# Overdamped surface diffusion over a cosine potential: limits and scaling

An adsorbate of mass $m$ moves along one coordinate $x$ of a surface. Its potential has period $a$ and rises by $E$ from trough to crest:

$$V(x)=\frac E2\left(1-\cos qx\right),\qquad q=\frac{2\pi}{a}.$$

Friction removes momentum at the rate $\gamma$, so the drag force is $-m\gamma v$. Thermal noise balances the drag at temperature $T$. With $\beta=1/kT$, the result studied here is

$$\boxed{D=\frac{D_0}{I_0(z)^2},\qquad D_0=\frac{kT}{m\gamma},\qquad z=\frac{E}{2kT}}$$

for strong friction, where $I_n$ is the modified Bessel function of the first kind. The cosine has amplitude $E/2$, which is why the argument is $E/(2kT)$ while the barrier is $E$. We also write $\varepsilon=E/kT=2z$.

Three premises hold throughout: adsorbates do not interact, the motion is classical and one-dimensional, and $\gamma$ depends on neither position nor temperature.

## What dimensional analysis fixes

The full problem contains $D$, $kT$, $m$, $\gamma$, $E$ and $a$. These six quantities involve three independent dimensions and therefore form three dimensionless groups:

$$\frac{D\,m\gamma}{kT},\qquad \frac{E}{kT},\qquad \frac{\gamma}{\omega_0},\qquad \omega_0^2=\frac{V''(0)}{m}=\frac{2\pi^2E}{ma^2}.$$

Here $\omega_0$ is the angular frequency at the bottom of a well. The curvature at a crest has the same magnitude and the opposite sign.

In the strong-friction limit, inertia drops out and $m$ and $\gamma$ enter through the drag coefficient $\zeta=m\gamma$ alone. Five quantities remain, with two groups, so

$$\frac{D\zeta}{kT}=f\!\left(\frac{E}{kT}\right).$$

The period has disappeared. Stretching the potential at fixed $E$ lengthens each step and slows it by a compensating factor. Dimensional analysis leaves the function $f$ open, and the next section finds it.

## From the kinetic equation to the diffusion coefficient

Let $f(x,v,t)$ now denote the phase-space density and put $\theta=kT/m$. The kinetic equation is

$$\partial_t f=-v\,\partial_x f+\frac{V'}{m}\partial_v f+\gamma\,\partial_v(vf)+\gamma\theta\,\partial_v^2 f .$$

Take a steady state with density $n$, flux $J$ and velocity moments $M_k=\int v^k f\,dv$. Multiplying by $1,v,v^2,v^3$ and integrating over $v$ gives

$$J'=0,$$
$$M_2'+\frac{V'n}{m}=-\gamma J,$$
$$M_3'+\frac{2V'J}{m}=2\gamma(\theta n-M_2),$$
$$M_4'+\frac{3V'M_2}{m}=-3\gamma M_3+6\gamma\theta J .$$

Now let $\gamma$ be large with the other parameters fixed. Then $J$ and $M_3$ are of order $1/\gamma$, while $M_2=\theta n$ and $M_4=3\theta^2n$ up to terms of order $1/\gamma^2$.

1. The left side of the fourth equation becomes $3\theta(\theta n'+V'n/m)=-3\theta\gamma J$, by the second equation. Hence $M_3=3\theta J$ to leading order.
2. Because $J$ is constant, $M_3'$ vanishes at this order. The third equation gives $M_2=\theta n-V'J/(m\gamma)$.
3. Inserting this in the second equation gives
$$\theta n'+\frac{V'n}{m}=-\gamma J\,w(x),\qquad w=1-\frac{V''}{m\gamma^2}.$$

The strong-friction limit is $w=1$. Keeping $w$ supplies the first inertial correction at the same time.

Put $u=ne^{\beta V}$. The last equation reads $u'=-(J/D_0)\,w\,e^{\beta V}$. Over one period, $u$ therefore changes by the fixed amount $-(Ja/D_0)\langle we^{\beta V}\rangle$, where angle brackets mean the average over a period.

Let $N(x)$ be the density averaged from $x$ to $x+a$. Since $n=ue^{-\beta V}$,

$$N(x+a)-N(x)=-\frac{Ja}{D_0}\langle we^{\beta V}\rangle\langle e^{-\beta V}\rangle .$$

Fick's law on the scale of a period, $J=-D\,[N(x+a)-N(x)]/a$, defines $D$:

$$D=\frac{D_0}{\langle we^{\beta V}\rangle\langle e^{-\beta V}\rangle}.$$

For the cosine potential the averages are

$$\langle e^{-\beta V}\rangle=e^{-z}I_0(z),\qquad \langle e^{\beta V}\rangle=e^{z}I_0(z),\qquad \langle V''e^{\beta V}\rangle=-m\omega_0^2\,e^{z}I_1(z).$$

With $w=1$ the exponentials cancel and $D=D_0/I_0(z)^2$. One factor $I_0$ comes from the time spent in the wells, the other from the resistance of the crests.

### The same result as a waiting time

In the strong-friction limit, let $t(x)$ be the mean time to reach $x=\pm a$ for the first time. It obeys $D_0e^{\beta V}(e^{-\beta V}t')'=-1$ with $t(\pm a)=0$, and symmetry gives $t'(0)=0$. Integrating twice,

$$t(0)=\frac1{D_0}\int_0^a dx\,e^{\beta V(x)}\int_0^x dy\,e^{-\beta V(y)}.$$

Since $V(a-x)=V(x)$, the inner integrals at $x$ and $a-x$ add up to the full integral over a period. Averaging the two forms yields

$$t(0)=\frac{a^2}{2D_0}\langle e^{\beta V}\rangle\langle e^{-\beta V}\rangle=\frac{a^2}{2D}.$$

Thus $a^2/(2D)$ is the mean time from one minimum to the first arrival at either neighbouring minimum, for any barrier height.

## Low barrier or high temperature

The power series $I_0(z)=1+z^2/4+z^4/64+\dots$ gives

$$\frac{D}{D_0}=1-\frac{z^2}{2}+\frac{5z^4}{32}-\dots$$

In terms of the physical parameters,

$$D\simeq\frac{kT}{m\gamma}\left[1-\frac{E^2}{8(kT)^2}\right].$$

The first correction is quadratic in $E$. A linear term is impossible because reversing the sign of $E$ shifts the potential by half a period, apart from a constant, and leaves $D$ unchanged.

## High barrier or low temperature

Start from

$$I_0(z)=\frac1\pi\int_0^\pi e^{z\cos\phi}\,d\phi$$

and substitute $s=1-\cos\phi$. Then $d\phi=ds/\sqrt{2s-s^2}$, which is $(1+s/4+\dots)\,ds/\sqrt{2s}$ for small $s$. For large $z$ the factor $e^{-zs}$ confines the integral to small $s$, so the upper limit may be moved to infinity with an exponentially small error:

$$I_0(z)\simeq\frac{e^z}{\pi}\int_0^\infty e^{-zs}\,\frac{1+s/4}{\sqrt{2s}}\,ds=\frac{e^z}{\sqrt{2\pi z}}\left(1+\frac1{8z}\right).$$

Squaring and inverting,

$$D\simeq\frac{\pi E}{m\gamma}\,e^{-E/kT}\left(1-\frac{kT}{2E}\right).$$

The leading prefactor does not depend on temperature: the factor $kT$ in $D_0$ has cancelled against the widths of well and crest. With $\omega_0^2=2\pi^2E/(ma^2)$, the same prefactor reads $a^2\omega_0^2/(2\pi\gamma)$. Its apparent $a^2$ is cancelled by the $a^{-2}$ in $\omega_0^2$, as dimensional analysis requires.

Using $D_0e^{-E/kT}$ for activated motion would miss the factor $\pi E/kT$.

## Apparent activation energy

The slope of an Arrhenius plot is

$$E_{\rm app}=-\frac{d\ln D}{d\beta}=kT+E\,\frac{I_1(z)}{I_0(z)}.$$

Its limits follow from the two expansions of $D$:

$$E_{\rm app}\simeq kT+\frac{E^2}{4kT}\quad(E\ll kT),\qquad E_{\rm app}\simeq E-\frac{(kT)^2}{2E}\quad(E\gg kT).$$

Since $E_{\rm app}$ is positive, $D$ rises with temperature at fixed $\gamma$. On the high-barrier side the term linear in $kT$ cancels, so the slope approaches the barrier quadratically in $kT/E$.

## Finite friction

Keeping $w$ in the formula for $D$ and expanding to first order in $1/\gamma^2$ gives

$$D\simeq\frac{D_0}{I_0(z)^2}\left[1-\frac{\omega_0^2}{\gamma^2}\frac{I_1(z)}{I_0(z)}\right].$$

Inertia therefore lowers $D$ below its overdamped value at this order. The coefficient of the correction has two limits:

- For $E\ll kT$, $I_1/I_0\simeq z/2$ and the fractional reduction is $\omega_0^2E/(4\gamma^2kT)$.
- For $E\gg kT$, $I_1/I_0\to1$ and the fractional reduction is $\omega_0^2/\gamma^2$.

The formula belongs to large $\gamma$ with the other parameters fixed. The limit $\gamma\to0$ lies outside this expansion.

Mass deserves care. At fixed $\gamma$, the overdamped $D$ scales as $1/m$ and the inertial reduction also scales as $1/m$. At fixed drag coefficient $\zeta=m\gamma$, the overdamped $D$ is independent of $m$, while the reduction is proportional to $m$.

## Scaling table

| Parameter varied | Small-value regime | Large-value regime |
|---|---|---|
| $E$, fixed $T$ (strong-friction limit) | $D_0(1-\varepsilon^2/8)$ | $D_0\,\pi\varepsilon e^{-\varepsilon}[1-1/(2\varepsilon)]$ |
| $T$, fixed $E$ (strong-friction limit) | $(\pi E/m\gamma)e^{-E/kT}[1-kT/(2E)]$ | $(kT/m\gamma)[1-E^2/(8k^2T^2)]$ |
| $\gamma$, fixed $m$ | outside the expansion | $D\propto1/\gamma$, relative correction $\propto1/\gamma^2$ |
| $m$, fixed $\zeta$ | $D$ independent of $m$, relative correction $\propto m$ | outside the expansion |
| $m$, fixed $\gamma$ | outside the expansion | $D\propto1/m$, relative correction $\propto1/m$ |
| $a$, fixed $E$ | outside the expansion | $D$ independent of $a$, relative correction $\propto1/a^2$ |

## Where the crossovers lie

A crossover has no single position, so its criterion must be named. The values of $\varepsilon$ below are for the overdamped result.

**Half mobility.** The barrier halves $D$ relative to $D_0$ when $I_0(\varepsilon/2)^2=2$, which gives $\varepsilon=$ 2.46.

**Intersection of the leading forms.** The free form is $D/D_0=1$ and the hopping form is $\pi\varepsilon e^{-\varepsilon}$. They meet at $\varepsilon=$ 0.554 and again at $\varepsilon=$ 1.64. Between these points the hopping form exceeds 1, although $I_0\ge1$ forbids $D>D_0$. The upper intersection is the one from which the hopping form falls towards the activated regime. There the full formula gives $D/D_0=$ 0.724.

The hopping form rises above the free value 1 between the two marked intersections. The figure compares both leading forms with the full formula for $D/D_0$ in the strong-friction limit, where $\varepsilon$ is the only parameter. The full curve falls steadily from the free value and approaches the hopping form from below at high barriers.

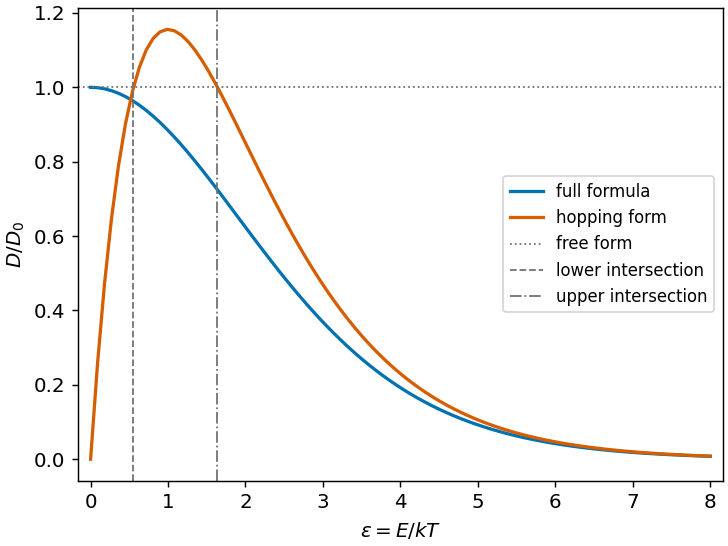

**A stated error.** Allow each leading form a relative deviation $\delta=$ 0.1, measured against $D_0$ for the free form and against $D$ for the hopping form.

- The free form reaches this deviation at $\varepsilon=$ 0.924. The leading correction estimates $\sqrt{8\delta}=$ 0.894.
- The hopping form reaches it at $\varepsilon=$ 6.56. The leading correction estimates $1/(2\delta)=$ 5.

**Friction.** The inertial reduction, evaluated from its first-order formula, equals $\delta$ at

$$\gamma_\delta=\omega_0\sqrt{\frac{I_1(z)}{\delta\,I_0(z)}}.$$

## Numbers for a model inhibitor

Consider a model adsorbate in the role of a bulky aromatic inhibitor on Cu(111), moving along one track. Its parameters are all assumed: mass 180 amu, barrier 100 meV, period 0.25 nm and friction rate 2 × 10¹³ s⁻¹. The results are properties of this model.

| $T$ (K) | $E/kT$ | $D_0$ (cm²/s) | $D/D_0$ | Leading hopping form of $D/D_0$ | $D$ (cm²/s) |
|---|---|---|---|---|---|
| 150 | 7.74 | 3.46 × 10⁻⁶ | 0.00982 | 0.0106 | 3.40 × 10⁻⁸ |
| 300 | 3.87 | 6.93 × 10⁻⁶ | 0.211 | 0.254 | 1.46 × 10⁻⁶ |
| 600 | 1.93 | 1.39 × 10⁻⁵ | 0.642 | 0.878 | 8.90 × 10⁻⁶ |

The half-mobility temperature is 472 K. The hopping form reaches the deviation $\delta$ at 177 K, and the free form reaches it at 1260 K. The lowest temperature in the table lies below all three. The highest lies between the half-mobility temperature and the free-form limit.

The corrections can be checked at the two ends:

- At 150 K, the factor $1-kT/(2E)$ changes the hopping estimate of $D/D_0$ from 0.0106 to 0.00993. The full formula gives 0.00982.
- At 600 K, the low-barrier series gives 0.532 through order $z^2$ and 0.669 through order $z^4$. The full formula gives 0.642.

At 300 K, the apparent activation energy is 94.5 meV. The mean time to first arrival at a neighbouring minimum is 2.14 × 10⁻¹⁰ s. A root-mean-square displacement of 10 nm takes $L^2/(2D)=$ 3.42 × 10⁻⁷ s, since $\langle x^2\rangle=2Dt$ on scales large compared with $a$.

For the same parameters, the well frequency is $\omega_0=$ 4.11 × 10¹² s⁻¹. At 300 K the first-order inertial reduction of $D$ is 2.91 percent, and $\gamma_\delta=$ 1.08 × 10¹³ s⁻¹. The assumed friction rate lies above $\gamma_\delta$, so this reduction is smaller than $\delta$.

## Working procedure

1. Identify $E$ as the full trough-to-crest barrier and compute $\varepsilon=E/kT$.
2. Compute $\omega_0$ and the first-order inertial reduction. For large $\gamma$, this reduction is the leading inertial correction to $D$.
3. Evaluate $D_0/I_0(\varepsilon/2)^2$. This one expression covers both sides of the barrier crossover.
4. For an Arrhenius slope, solve $E_{\rm app}=kT+E\,I_1(z)/I_0(z)$ for $E$ at the temperature where the slope was taken. Setting $E=E_{\rm app}$ uses the high-barrier limit.